\section*{The dressed-atom dipole force and blue-detuned stimulated cooling}

I consider a two-level atom of mass $M$, with ground state $|g\rangle$, excited state $|e\rangle$, transition frequency $\omega_0$ and spontaneous decay rate $\Gamma$. It moves in a monochromatic laser field of frequency $\omega_L$. I define the detuning as $\delta=\omega_L-\omega_0\neq0$, so that blue detuning means $\delta>0$. I treat the coupling in the electric-dipole and rotating-wave approximations and write its matrix element as $\hbar\Omega(\mathbf r)/2$. The phase of the field is constant along the path of the atom, which lets me take the Rabi frequency $\Omega$ real and positive. The position $\mathbf r$ and the velocity $\mathbf v$ are classical variables. In this model $\Gamma$ does not depend on position, and the recoil of the spontaneous photons is left out. I abbreviate
\begin{equation}
W=\sqrt{\Omega^2+\delta^2},\qquad s=\frac{\Omega^2}{2\delta^2},\qquad \mathbf a=\frac{\nabla\Omega}{\Omega}.
\end{equation}

\subsection*{Problem 1. The dressed levels}

Find the eigenstates of the atom and the laser mode at a fixed position, the force in each of them, and a condition under which a moving atom follows them adiabatically.

\paragraph{Solution.}
I take the photon number $n$ so large that the same $\Omega$ serves for all the values of $n$ that occur. The coupling connects $|g,n+1\rangle$ with $|e,n\rangle$, and without it the first state lies $\hbar\delta$ above the second. These pairs form a ladder of manifolds spaced by $\hbar\omega_L$. In the basis $(|g,n+1\rangle,|e,n\rangle)$, with the energy measured from the centre of the manifold,
\begin{equation}\label{eq:H}
H=\frac{\hbar}{2}\begin{pmatrix}\delta&\Omega\\ \Omega&-\delta\end{pmatrix}.
\end{equation}
I define an angle $0<\theta<\pi/2$ by $\cos2\theta=\delta/W$ and $\sin2\theta=\Omega/W$. The eigenstates and their energies are then
\begin{equation}\label{eq:states}
\begin{aligned}
|1,n\rangle&=\cos\theta\,|g,n+1\rangle+\sin\theta\,|e,n\rangle, & E_1&=+\hbar W/2,\\
|2,n\rangle&=-\sin\theta\,|g,n+1\rangle+\cos\theta\,|e,n\rangle, & E_2&=-\hbar W/2.
\end{aligned}
\end{equation}
By the Hellmann--Feynman theorem the expectation value of the force $-\nabla H$ in level $i$ is $-\nabla E_i$, so
\begin{equation}\label{eq:Fi}
\mathbf F_1=-\mathbf F_2=-\frac{\hbar}{2}\nabla W,\qquad \nabla W=\frac{\Omega^2}{W}\,\mathbf a .
\end{equation}
Level 1 is pushed out of the strong field and level 2 is pulled into it. For $\delta>0$ and $\Omega\to0$ the angle $\theta$ tends to zero, and level 1 becomes the atomic ground state.

Motion couples the two levels at the rate $\langle2,n|\frac{d}{dt}|1,n\rangle=\dot\theta$. Differentiating $\cos2\theta=\delta/W$, I get
\begin{equation}
\dot\theta=\frac{\delta\,\Omega}{2W^2}\,\mathbf a\cdot\mathbf v .
\end{equation}
Since $2|\delta|\Omega\le W^2$, this gives $|\dot\theta|\le|\mathbf a\cdot\mathbf v|/4$. The adiabatic condition $|\dot\theta|\ll W$ therefore holds when $|\mathbf a\cdot\mathbf v|\ll W$.

\subsection*{Problem 2. The populations}

For resolved levels, $\Gamma\ll W$, find the rate equation for the populations $\Pi_1$ and $\Pi_2$, summed over $n$, with its relaxation rate and its steady state.

\paragraph{Solution.}
I use the secular approximation: the coherences between the two levels, which oscillate at $W$, are dropped, and the populations change by golden-rule transitions. Spontaneous emission turns $|e,n\rangle$ into $|g,n\rangle$, which belongs to the next manifold down. The rate $\Gamma_{ij}$ from $|i,n\rangle$ to $|j,n-1\rangle$ is thus $\Gamma$ times the weight of $e$ in the initial state times the weight of $g$ in the final state. From \eqref{eq:states},
\begin{equation}
\Gamma_{12}=\Gamma\sin^4\theta,\qquad \Gamma_{21}=\Gamma\cos^4\theta,\qquad \Gamma_{11}=\Gamma_{22}=\Gamma\sin^2\theta\cos^2\theta .
\end{equation}
The photon has the frequency $\omega_L+W$ in the transition $1\to2$, the frequency $\omega_L-W$ in $2\to1$, and $\omega_L$ in the other two. Those last two leave the populations unchanged, so
\begin{equation}\label{eq:rate}
\dot\Pi_1=-\dot\Pi_2=-\Gamma_{12}\Pi_1+\Gamma_{21}\Pi_2 .
\end{equation}
I introduce the difference $q=\Pi_1-\Pi_2$, so that $\Pi_{1,2}=(1\pm q)/2$. Then $\dot q=(\Gamma_{21}-\Gamma_{12})-(\Gamma_{21}+\Gamma_{12})q$. With $\cos^4\theta-\sin^4\theta=\cos2\theta$ and $\cos^4\theta+\sin^4\theta=1-\frac12\sin^22\theta$ this becomes
\begin{equation}\label{eq:q}
\dot q=-\gamma\,(q-q_s),\qquad
\gamma=\Gamma\,\frac{\Omega^2+2\delta^2}{2W^2},\qquad
q_s=\frac{2\delta W}{\Omega^2+2\delta^2}.
\end{equation}
The relaxation rate $\gamma$ lies between $\Gamma/2$ and $\Gamma$. The steady value $q_s$ has the sign of $\delta$, so at blue detuning the repelled level is the more populated one.

\subsection*{Problem 3. The force on an atom at rest}

Show that the mean force in the steady state derives from a potential, and find that potential.

\paragraph{Solution.}
Without coherences the mean force is the average of \eqref{eq:Fi} over the populations:
\begin{equation}\label{eq:mean}
\mathbf F=-\sum_i\Pi_i\nabla E_i=-\frac{\hbar}{2}\,q\,\nabla W .
\end{equation}
When I insert $q=q_s$, the factor $W$ cancels and leaves
\begin{equation}\label{eq:Fs}
\mathbf F_s=-\hbar\delta\,\frac{\Omega^2}{\Omega^2+2\delta^2}\,\mathbf a=-\hbar\delta\,\frac{s}{1+s}\,\mathbf a .
\end{equation}
Because $\nabla s=2s\,\mathbf a$, the right side equals $-(\hbar\delta/2)\nabla\ln(1+s)$. Choosing the potential to vanish where the field does, I obtain
\begin{equation}\label{eq:U}
\mathbf F_s=-\nabla U,\qquad U=\frac{\hbar\delta}{2}\ln\left(1+\frac{\Omega^2}{2\delta^2}\right).
\end{equation}
A blue-detuned field is a barrier and a red-detuned field is a well. For $s\ll1$ the potential reduces to $\hbar\Omega^2/4\delta$. For $\delta>0$ this is the lowest-order shift $\hbar(W-\delta)/2$ of level 1, which holds the whole population as $s\to0$. The potential differs from the mean dressed energy $\sum_i\Pi_iE_i=\hbar Wq_s/2$, whose gradient contains the additional term $(\hbar W/2)\nabla q_s$.

\subsection*{Problem 4. The population lag}

Find the force on a slow atom to first order in its velocity. Determine the sign of the new term and account for the energy that it exchanges.

\paragraph{Solution.}
I assume $|\mathbf a\cdot\mathbf v|\ll\Gamma$, a velocity and a gradient $\mathbf a$ that vary on time scales long compared with $1/\Gamma$, and an initial transient that has died out. With $\Gamma\ll W$ this also secures the adiabatic condition of Problem 1. I put $q=q_s+q_1$ into \eqref{eq:q} and get $\gamma q_1=-\dot q_s-\dot q_1$. The term $\dot q_1$ is of second order in the slow rates, so to first order
\begin{equation}\label{eq:lag}
q_1=-\frac{\mathbf v\cdot\nabla q_s}{\gamma}.
\end{equation}
To this order $q=q_s(\mathbf r-\mathbf v/\gamma)$: the atom carries the steady populations of the point that it passed a time $1/\gamma$ earlier.

To find the gradient I write $q_s=2\delta W/(W^2+\delta^2)$ and differentiate:
\begin{equation}\label{eq:dq}
\frac{dq_s}{dW}=\frac{2\delta(\delta^2-W^2)}{(W^2+\delta^2)^2}=-\frac{2\delta\,\Omega^2}{(\Omega^2+2\delta^2)^2}.
\end{equation}
By \eqref{eq:mean} and \eqref{eq:lag} the lag adds the force
\begin{equation}
\begin{aligned}
\mathbf F_v&=\frac{\hbar}{2\gamma}\,\frac{dq_s}{dW}\,(\mathbf v\cdot\nabla W)\,\nabla W\\
&=-\frac{\hbar W^2}{\Gamma(\Omega^2+2\delta^2)}\;\frac{2\delta\,\Omega^2}{(\Omega^2+2\delta^2)^2}\;\frac{\Omega^4}{W^2}\,(\mathbf a\cdot\mathbf v)\,\mathbf a .
\end{aligned}
\end{equation}
The factors $W^2$ cancel, and the mean force is $\mathbf F=-\nabla U+\mathbf F_v$ with
\begin{equation}\label{eq:Fv}
\mathbf F_v=-\frac{2\hbar\delta}{\Gamma}\left(\frac{\Omega^2}{\Omega^2+2\delta^2}\right)^3(\mathbf a\cdot\mathbf v)\,\mathbf a .
\end{equation}
The power $\mathbf F_v\cdot\mathbf v$ is $-\delta\,(\mathbf a\cdot\mathbf v)^2$ times a positive factor. For blue detuning $\mathbf F_v$ is therefore a friction on the motion along the intensity gradient, and I call this damping stimulated cooling.

I can read the same sign from \eqref{eq:dq}. For $\delta>0$ the steady difference $q_s$ falls as the field grows. An atom that climbs into the field then has too much population in the repelled level and is slowed more than by $\mathbf F_s$. An atom that leaves the field has too little and is accelerated less.

For the energy balance I combine \eqref{eq:mean} with \eqref{eq:rate}:
\begin{equation}
\mathbf F\cdot\mathbf v+\frac{d}{dt}\sum_i\Pi_iE_i=\sum_iE_i\dot\Pi_i=-\hbar W\,(\Gamma_{12}\Pi_1-\Gamma_{21}\Pi_2).
\end{equation}
The two terms in the last bracket are the emission rates at $\omega_L+W$ and at $\omega_L-W$. On a path that begins and ends with the same $W$ and $q$, the total derivative integrates to zero. The kinetic energy lost is then the energy that the fluorescence carries off in excess of $\hbar\omega_L$ per photon.

\subsection*{Problem 5. The range of the secular result}

Repeat the calculation with the optical Bloch equations, which keep the coherences, and find when they reduce to \eqref{eq:Fs} and \eqref{eq:Fv}.

\paragraph{Solution.}
I use Pauli operators with $\sigma_z=|e\rangle\langle e|-|g\rangle\langle g|$ and $\sigma_x=|e\rangle\langle g|+|g\rangle\langle e|$. In the rotating frame \eqref{eq:H} reads $H=\hbar(\Omega\sigma_x-\delta\sigma_z)/2$. The expectation values $X,Y,Z$ of $\sigma_x,\sigma_y,\sigma_z$ obey
\begin{equation}
\dot X=\delta Y-\frac{\Gamma}{2}X,\qquad
\dot Y=-\delta X-\Omega Z-\frac{\Gamma}{2}Y,\qquad
\dot Z=\Omega Y-\Gamma(Z+1),
\end{equation}
and the mean force is $-\hbar\Omega X\,\mathbf a/2$. With $L=\delta^2+\Gamma^2/4$ and $S=\Omega^2/2L$ the steady state is
\begin{equation}
X_0=\frac{\delta\,\Omega}{L(1+S)},\qquad Y_0=\frac{\Gamma\Omega}{2L(1+S)},\qquad Z_0=-\frac{1}{1+S}.
\end{equation}
Along the path, with $\eta=\mathbf a\cdot\mathbf v$, I have $\dot\Omega=\eta\Omega$ and $\dot S=2\eta S$, and hence
\begin{equation}
\frac{\dot X_0}{X_0}=\frac{\dot Y_0}{Y_0}=\eta\,\frac{1-S}{1+S},\qquad \dot Z_0=\frac{2\eta S}{(1+S)^2}.
\end{equation}
The first-order corrections satisfy
\begin{equation}
\delta Y_1-\frac{\Gamma}{2}X_1=\dot X_0,\qquad
-\delta X_1-\Omega Z_1-\frac{\Gamma}{2}Y_1=\dot Y_0,\qquad
\Omega Y_1-\Gamma Z_1=\dot Z_0 .
\end{equation}
I eliminate $Y_1$ with the first equation and $Z_1$ with the third:
\begin{equation}
\begin{aligned}
-\frac{L(1+S)}{\delta}X_1&=\dot Y_0-\frac{\Omega}{\Gamma}\dot Z_0+\left(\frac{\Omega^2}{\Gamma}+\frac{\Gamma}{2}\right)\frac{\dot X_0}{\delta}\\
&=\frac{\eta\,\Omega}{L(1+S)^2}\left[\Gamma(1-S)-\frac{2LS^2}{\Gamma}\right].
\end{aligned}
\end{equation}
The force that follows from $X_0+X_1$ is
\begin{equation}\label{eq:bloch}
\mathbf F=-\hbar\delta\,\frac{S}{1+S}\,\mathbf a-\frac{2\hbar\delta}{\Gamma}\left(\frac{S}{1+S}\right)^3\left[1-\frac{\Gamma^2(1-S)}{2LS^2}\right](\mathbf a\cdot\mathbf v)\,\mathbf a .
\end{equation}
As $\Gamma/|\delta|\to0$ at fixed $s$, the parameter $S$ tends to $s$ and the square bracket tends to one, so I recover \eqref{eq:Fs} and \eqref{eq:Fv}.

For small but finite $\Gamma/|\delta|$ the second term in the bracket is, to leading order, $\Gamma^2(1-s)/2\delta^2s^2$. For $s\ge1$ its magnitude is at most $\Gamma^2/8\delta^2$. For $s\ll1$ it is $2\Gamma^2\delta^2/\Omega^4$, and it reverses the sign of the friction when $\Omega^2<\sqrt2\,\Gamma|\delta|$. A sufficient set of conditions for \eqref{eq:Fv}, together with the slow variation assumed in Problem 4, is therefore
\begin{equation}\label{eq:range}
\Gamma\ll|\delta|,\qquad \Gamma|\delta|\ll\Omega^2,\qquad |\mathbf a\cdot\mathbf v|\ll\Gamma .
\end{equation}

\subsection*{Problem 6. Friction against fluctuations}

The jumps between the dressed levels make the force fluctuate. For motion along the gradient, taken as the $z$ axis, find the momentum diffusion coefficient and the condition for a net loss of energy at blue detuning.

\paragraph{Solution.}
In one dimension I write \eqref{eq:Fv} as $F_v=-\beta v$, with
\begin{equation}\label{eq:beta}
\beta=\frac{2\hbar\delta}{\Gamma}\,a^2\left(\frac{s}{1+s}\right)^3 .
\end{equation}
By \eqref{eq:Fi} the instantaneous force takes the values $\pm f$, where $f=-\hbar\Omega^2a/2W$. In the steady state its mean is $fq_s$ and its variance is $f^2(1-q_s^2)$. The mean force conditioned on a given initial level relaxes according to \eqref{eq:q}, so the correlation function of the fluctuations is $f^2(1-q_s^2)e^{-\gamma|t|}$. I define $D$ so that the momentum variance grows as $2Dt$ for $t\gg1/\gamma$, which makes $D$ the integral of this function over positive times. From \eqref{eq:q} I find $1-q_s^2=\Omega^4/(\Omega^2+2\delta^2)^2$, and so
\begin{equation}\label{eq:D}
D=\frac{f^2(1-q_s^2)}{\gamma}=\frac{\hbar^2a^2}{2\Gamma}\,\frac{\Omega^8}{(\Omega^2+2\delta^2)^3}=\beta\,\frac{\hbar\delta\,s}{2}.
\end{equation}

The force $-\nabla U$ conserves $\mathcal E=Mv^2/2+U$. The friction removes energy at the rate $\beta v^2$, and the growth of the momentum variance supplies it at the rate $D/M$. For an atom at a given position and velocity the mean rate of change is
\begin{equation}\label{eq:balance}
\left\langle\frac{d\mathcal E}{dt}\right\rangle=-\beta v^2+\frac{D}{M}=-\frac{\beta}{M}\left(Mv^2-\frac{\hbar\Omega^2}{4\delta}\right).
\end{equation}
At blue detuning the atom loses energy on average where $Mv^2>\hbar\Omega^2/4\delta$. A small random kick $\Delta p$ changes $\mathcal E$ by $v\,\Delta p$ to first order, so the variance of $\mathcal E$ grows at the rate $2Dv^2$.

\subsection*{Problem 7. Reflection from an evanescent wave}

Glass of refractive index $n_g$ fills the region $z<0$. A blue-detuned plane wave of vacuum wavelength $\lambda$, polarized perpendicular to the plane of incidence, is totally reflected inside it at the angle $\chi$ from the normal. An atom arrives from the vacuum along the normal with speed $v_0$. Find the turning point, the energy removed by the friction and the energy supplied by the fluctuations, to first order in the speed parameter of \eqref{eq:range}.

\paragraph{Solution.}
The wave number along the surface, $(2\pi/\lambda)\,n_g\sin\chi$, is the same on both sides of it. For $n_g\sin\chi>1$ the wave equation in the vacuum then gives
\begin{equation}
\Omega=\Omega_0e^{-\kappa z},\qquad \kappa=\frac{2\pi}{\lambda}\sqrt{n_g^2\sin^2\chi-1}.
\end{equation}
My model holds the coordinates along the surface fixed, so the phase of the field is constant on the path. It contains neither gravity nor an atom--surface potential. The gradient is $\mathbf a=-\kappa\,\mathbf e_z$, and $s=s_0e^{-2\kappa z}$ with $s_0=\Omega_0^2/2\delta^2$.

I write the incident energy as $E_0=Mv_0^2/2$ and define $\epsilon=2E_0/\hbar\delta$. In the potential \eqref{eq:U} the atom turns where $\ln(1+s)=\epsilon$, that is, at
\begin{equation}\label{eq:turn}
s_t=e^{\epsilon}-1,\qquad z_t=\frac{1}{2\kappa}\ln\frac{s_0}{s_t}.
\end{equation}
This point lies outside the glass if $v_0$ is less than
\begin{equation}\label{eq:vmax}
v_{\max}=\sqrt{\frac{\hbar\delta}{M}\ln(1+s_0)} .
\end{equation}
By \eqref{eq:Fs} the acceleration is at most $\kappa v_0^2(1-e^{-\epsilon})/\epsilon$, which is less than $\kappa v_0^2$. The field and the velocity thus both change on a time scale of at least $1/\kappa v_0$, and the slow-motion premises reduce to $\kappa v_0\ll\Gamma$. To first order in $\kappa v_0/\Gamma$ at fixed $\epsilon$, I can integrate the two terms of \eqref{eq:balance} along the unperturbed path in $U$.

As the variable of integration I take $y=U/E_0$, which runs from 0 far away to 1 at the turning point. Then $s=e^{\epsilon y}-1$, and $ds=-2\kappa s\,dz$ gives
\begin{equation}
|v|=v_0\sqrt{1-y},\qquad \frac{s}{1+s}=1-e^{-\epsilon y},\qquad |dz|=\frac{\epsilon\,dy}{2\kappa\,(1-e^{-\epsilon y})}.
\end{equation}
The way in and the way out contribute equally, so the friction removes the energy $\Delta E_f=2\int_{z_t}^\infty\beta|v|\,dz$. With \eqref{eq:beta}, $\hbar\delta\,\epsilon=2E_0$ and the abbreviation $h(y)=(1-e^{-\epsilon y})^2$, I find
\begin{equation}\label{eq:loss}
\frac{\Delta E_f}{E_0}=\frac{4\kappa v_0}{\Gamma}\,G(\epsilon),\qquad G=\int_0^1h(y)\sqrt{1-y}\,dy .
\end{equation}
Since $h<1$, I have $G<2/3$, and the friction removes less than the fraction $8\kappa v_0/3\Gamma$ of the energy.

By \eqref{eq:D} the heating rate $D/M$ is the friction power $\beta v^2$ multiplied by $s/[2\epsilon(1-y)]$. The fluctuations therefore supply the mean energy $\Delta E_d$ given by
\begin{equation}\label{eq:heat}
\frac{\Delta E_d}{E_0}=\frac{4\kappa v_0}{\Gamma}\,K(\epsilon),\qquad K=\frac{1}{2\epsilon}\int_0^1\frac{h(y)\,(e^{\epsilon y}-1)}{\sqrt{1-y}}\,dy .
\end{equation}
In the same way $2Dv^2$ is $\beta v^2$ multiplied by $2E_0s/\epsilon$, so the variance of the outgoing energy is
\begin{equation}\label{eq:var}
\frac{\operatorname{Var}\mathcal E}{E_0^2}=\frac{8\kappa v_0}{\Gamma\epsilon}\int_0^1h(y)\,(e^{\epsilon y}-1)\sqrt{1-y}\,dy .
\end{equation}

For $\epsilon\ll1$ the turning point has $\Omega^2=2\delta^2s_t\simeq2\epsilon\delta^2$, so the second condition in \eqref{eq:range} requires $\epsilon\gg\Gamma/\delta$ there. In the range $\Gamma/\delta\ll\epsilon\ll1$ I replace $h$ by $\epsilon^2y^2$ and $e^{\epsilon y}-1$ by $\epsilon y$. The resulting beta integrals give $G\simeq\frac{16}{105}\epsilon^2$ and $K\simeq\frac{16}{35}\epsilon^2$, so the secular formulas give $K\simeq3G$. For general $\epsilon$ I use $e^{\epsilon y}-1>\epsilon y$ and integrate by parts, noting that $(3y/2-1)/\sqrt{1-y}$ is the derivative of $-y\sqrt{1-y}$:
\begin{equation}\label{eq:ineq}
K-G>\int_0^1h(y)\,\frac{3y/2-1}{\sqrt{1-y}}\,dy=\int_0^1h'(y)\,y\sqrt{1-y}\,dy>0 .
\end{equation}
The last inequality holds because $h$ increases with $y$. Within these premises the fluctuations supply more energy over a complete reflection than the friction removes, for every $\epsilon$.

The scaled incident energy $\epsilon$ alone determines the secular integrals $G$ and $K$, which I plot on logarithmic axes together with their forms for $\epsilon\ll1$. The heating $K$ is about three times the friction loss $G$ at small $\epsilon$, and the ratio grows with $\epsilon$ as $G$ bends away from its quadratic form. The vertical line marks the value $\epsilon=0.785$ of the rubidium example in Problem 8.

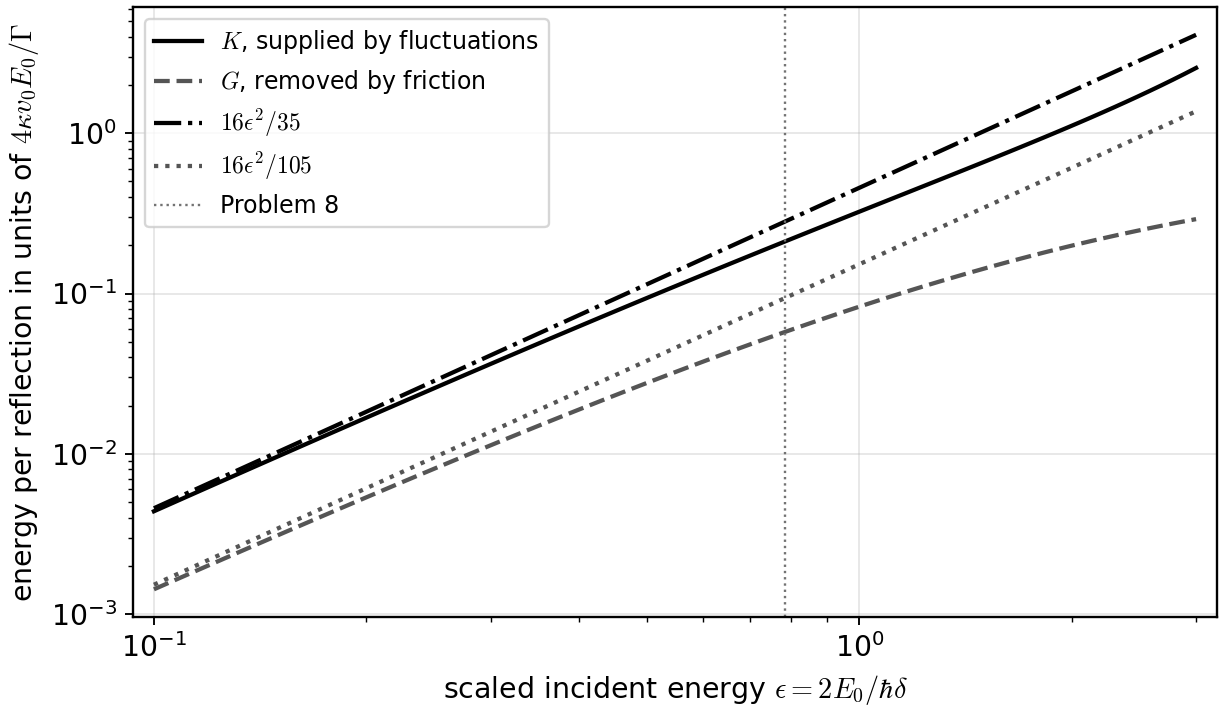

\subsection*{Problem 8. Rubidium above glass}

Model a rubidium atom as a two-level atom of mass 87 amu, with an assumed decay rate $\Gamma/2\pi=6$ MHz and an assumed wavelength $\lambda=780$ nm. Give the glass an assumed index $n_g=1.5$. Take the angle $\chi=45^\circ$, the detuning $\delta/2\pi=100$ MHz, the Rabi frequency $\Omega_0/2\pi=600$ MHz at the surface and the incident speed $v_0=0.6$ m/s. Decide whether the atom is reflected, check the premises, and find the energy balance of the reflection.

\paragraph{Solution.}
All the numbers that follow rest on the assumed parameters and belong to this model. The field amplitude decays over $1/\kappa=351$ nm, and $s_0=18$. At the surface the potential \eqref{eq:U} has the height $U/k_B=7.07$ mK, against an incident energy $E_0/k_B=1.88$ mK. Equation \eqref{eq:vmax} gives $v_{\max}=1.16$ m/s, which exceeds $v_0$, so the atom is reflected. With $\epsilon=0.785$, equation \eqref{eq:turn} gives $s_t=1.19$ and a turning point at $z_t=477$ nm. The Rabi frequency there is $\Omega_t/2\pi=154$ MHz, and by \eqref{eq:q} the steady population of the repelled level is $\Pi_1=0.920$.

The three ratios that enter \eqref{eq:range} are
\begin{equation}
\frac{\delta}{\Gamma}=16.7,\qquad \frac{\Omega_t^2}{\Gamma\delta}=39.7,\qquad \frac{\kappa v_0}{\Gamma}=0.0453.
\end{equation}
The first two exceed ten and the third is below a tenth, so the conditions are met at the turning point. There the friction coefficient \eqref{eq:beta} corresponds to a damping time $M/\beta$ that is 53.8 times the time scale $1/\kappa v_0=585$ ns of the reflection.

Numerical integration gives $G=0.0576$ and $K=0.212$. From \eqref{eq:loss} and \eqref{eq:heat},
\begin{equation}
\frac{\Delta E_f}{E_0}=1.05\,\%,\qquad \frac{\Delta E_d}{E_0}=3.84\,\% .
\end{equation}
The outer part of the path violates $\Omega^2\gg\Gamma\delta$, so I also integrate the velocity-dependent term of \eqref{eq:bloch} along the same path. It removes 1.03\,\% of $E_0$, which differs from the secular value by less than one part in fifty. By \eqref{eq:var} the outgoing energy has a standard deviation of 13\,\% of $E_0$. This spread and both mean changes are below a fifth of $E_0$, consistent with the use of the unperturbed path.

The two terms of \eqref{eq:balance} are equal where $2\epsilon(1-y)=e^{\epsilon y}-1$. The root is $y=0.609$, which corresponds to the height $z=593$ nm. Above this height the friction term is the larger one, and in the remaining 117 nm down to the turning point the diffusion term is larger.

The model rubidium atom is thus turned back by the potential \eqref{eq:U} at 477 nm from the glass, and the stimulated friction \eqref{eq:Fv} removes 1.05\,\% of its incident energy. The level jumps that produce this friction also supply 3.84\,\%, so its mean energy of normal motion rises by 2.8\,\% in one reflection, in agreement with \eqref{eq:ineq}.